# Critical radius and barrier of a surface half-loop

## A model with one coordinate

A film with a smooth (001) surface is under equal biaxial compression of magnitude $\varepsilon$. A dislocation half-loop grows from the surface on a (111) glide plane. The premises are:

- The film is isotropic and linearly elastic, with shear modulus $\mu$ and Poisson ratio $\nu$, and is thicker than the loop is deep.
- The loop is a perfect dislocation with Burgers vector of length $b$. It stays semicircular, so its radius $R$ is the single coordinate.
- A line element at angle $\beta$ to the Burgers vector has energy per length $\frac{\mu b^2}{4\pi}\left[\cos^2\beta+\frac{\sin^2\beta}{1-\nu}\right]\ln\frac{\alpha R}{b}$, where $b/\alpha$ is the core cutoff.
- No surface-step energy or further image term is included. The film without a loop has zero energy.

Along the semicircle, $\beta$ sweeps through $\pi$, so $\cos^2\beta$ and $\sin^2\beta$ each integrate to $\pi/2$. The line energy is therefore $KR\ln(\alpha R/b)$, with

$$K=\frac{\mu b^2(2-\nu)}{8(1-\nu)}.$$

Hooke's law gives an in-plane stress of magnitude $\sigma=2\mu\varepsilon(1+\nu)/(1-\nu)$. Projecting it on the plane normal $(1,1,1)/\sqrt3$ and the slip direction $(1,0,-1)/\sqrt2$ gives the resolved shear stress $\tau=\sigma/\sqrt6$, which is proportional to $\varepsilon$.

Choose the sign of the Burgers vector so that slip relieves the compression. The stress then does work $\tau b$ per swept area, and

$$E(R)=KR\ln\frac{\alpha R}{b}-\frac{\pi}{2}\tau bR^2 .$$

In this model the saddle is the maximum of $E(R)$. Its position is the critical radius $R^*$ and its height is the barrier $E^*$.

## Step 1: freeze the logarithm

The smallest version replaces the logarithm by a positive constant $\Lambda$.

> **Predict.** The cost now grows as $R$ and the gain as $\tau R^2$. What does doubling the strain do to the barrier?

The energy $K\Lambda R-\frac{\pi}{2}\tau bR^2$ is a parabola, whose top lies at

$$R_0=\frac{K\Lambda}{\pi\tau b},\qquad E_0=\frac{K\Lambda R_0}{2}=\frac{K^2\Lambda^2}{2\pi\tau b}.$$

Doubling the strain halves both the radius and the barrier.

## Step 2: restore the logarithm

> **Predict.** Expansion now also raises the energy of each existing length of line. What extra term appears in $dE/dR$?

Differentiating the logarithm adds $K$. With $L=\ln(\alpha R^*/b)$, the condition $dE/dR=0$ reads

$$\boxed{K(L+1)=\pi\tau bR^*}$$

The work term at this radius equals $\frac12KR^*(L+1)$. Subtracting it from the line energy $KR^*L$ gives the general barrier:

$$\boxed{E^*=\frac{KR^*}{2}(L-1)=\frac{K^2(L^2-1)}{2\pi\tau b}}$$

## Step 3: solve in closed form

Put $u=L+1$, so that $R^*=(b/\alpha)e^{u-1}$. The saddle condition becomes

$$ue^{-u}=\frac{s}{e},\qquad s=\frac{\pi\tau b^2}{\alpha K}.$$

> **Predict.** The left side rises to $1/e$ at $u=1$ and then falls, so there are two roots for $0<s<1$. Which is the saddle?

At either root the curvature is $E''=K/R^*-\pi\tau b=-KL/R^*$. The smaller root has $L<0$: it is a minimum inside the core cutoff and is discarded. The larger root is the maximum. In terms of the lower real branch $W_{-1}$ of the Lambert function, defined by $We^W=z$ with $W\le-1$,

$$u=-W_{-1}(-s/e),\qquad R^*=\frac{Ku}{\pi\tau b}.$$

A positive barrier requires $L>1$, that is $u>2$. We therefore restrict the model to $0<s<2/e$.

## Step 4: insert numbers

Take a model of Si$_{1-x}$Ge$_x$ on Si(001) with $x$ = 0.2. Assume a misfit strain of 0.04 times $x$, a Burgers vector length of 0.4 nm and a core parameter $\alpha$ = 2.

Assume also that the film has the elastic constants of Si, with compiled values (Oses 2018) $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. Make them isotropic with the Voigt averages

$$\mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad B=\frac{C_{11}+2C_{12}}{3},\qquad \nu=\frac{3B-2\mu}{2(3B+\mu)}.$$

Then $\mu$ = 68.0 GPa, $\nu$ = 0.218, $K$ = 19.4 eV/nm and $\tau$ = 0.692 GPa.

The middle row of the table is this model film; the outer rows halve and double its strain. For the frozen barrier $E_0$, $\Lambda$ is held at the middle row's $L$.

| $\varepsilon$ (%) | $s$ | $L$ | $R^*$ (nm) | $E^*$ (eV) | $E_0$ (eV) |
|---|---|---|---|---|---|
| 0.4 | 0.0280 | 5.44 | 45.9 | 1970 | 1460 |
| 0.8 | 0.0561 | 4.60 | 20.0 | 697 | 732 |
| 1.6 | 0.112 | 3.74 | 8.46 | 225 | 366 |

The glide plane is inclined to the surface at an angle whose sine is $\sqrt{2/3}$, so the middle row requires a film thicker than 16.3 nm. At 900 K its barrier is 9000 times the thermal energy $k_BT$. These results belong to the model with its assumed parameters.

## Step 5: compare with the general statement

At $\Lambda=L$, the results of Steps 1 and 2 are related by

$$\frac{R^*}{R_0}=1+\frac1L,\qquad \frac{E^*}{E_0}=1-\frac1{L^2}.$$

For the middle row these ratios are 1.22 and 0.953.

> **Predict.** When the strain doubles, does the full barrier fall to more or less than half?

Because $\partial E/\partial R=0$ at the saddle, $dE^*/d\tau=-\frac{\pi}{2}bR^{*2}$. Multiplying by $\tau/E^*$ gives

$$\frac{d\ln E^*}{d\ln\varepsilon}=-\frac{L+1}{L-1}<-1 .$$

The barrier falls to less than half. The slope at the middle row is −1.55, and doubling that strain multiplies the barrier by 0.322.

Taking the logarithm of the equation for $u$ gives $L=\ln(1/s)+\ln(L+1)$, so $L$ grows logarithmically as $\varepsilon\to0$ and the slope tends to $-1$. The barrier $E^*\propto(L^2-1)/\varepsilon$ thus follows the inverse-strain law of the parabola, apart from the logarithmic factor $L^2-1$.

The plot below shows the full barrier $E^*$ and the frozen barrier $E_0$ against strain, with $b$, $\alpha$ and the elastic constants of Step 4 held fixed and $\Lambda$ = 4.60. The two nearly agree at the model film's strain of 0.8%, marked by the vertical line. Because $L$ decreases as the strain grows, $E^*$ falls faster than $E_0\propto1/\varepsilon$, lying above it at the smallest strains and well below it at the largest.

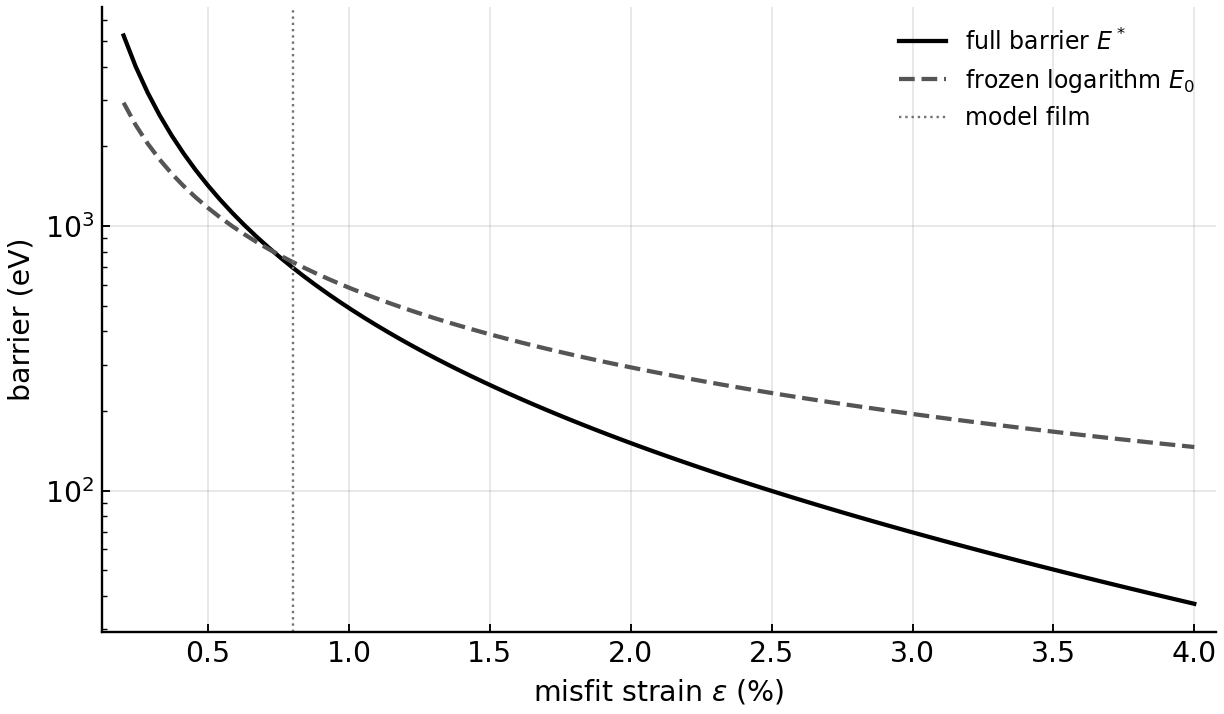

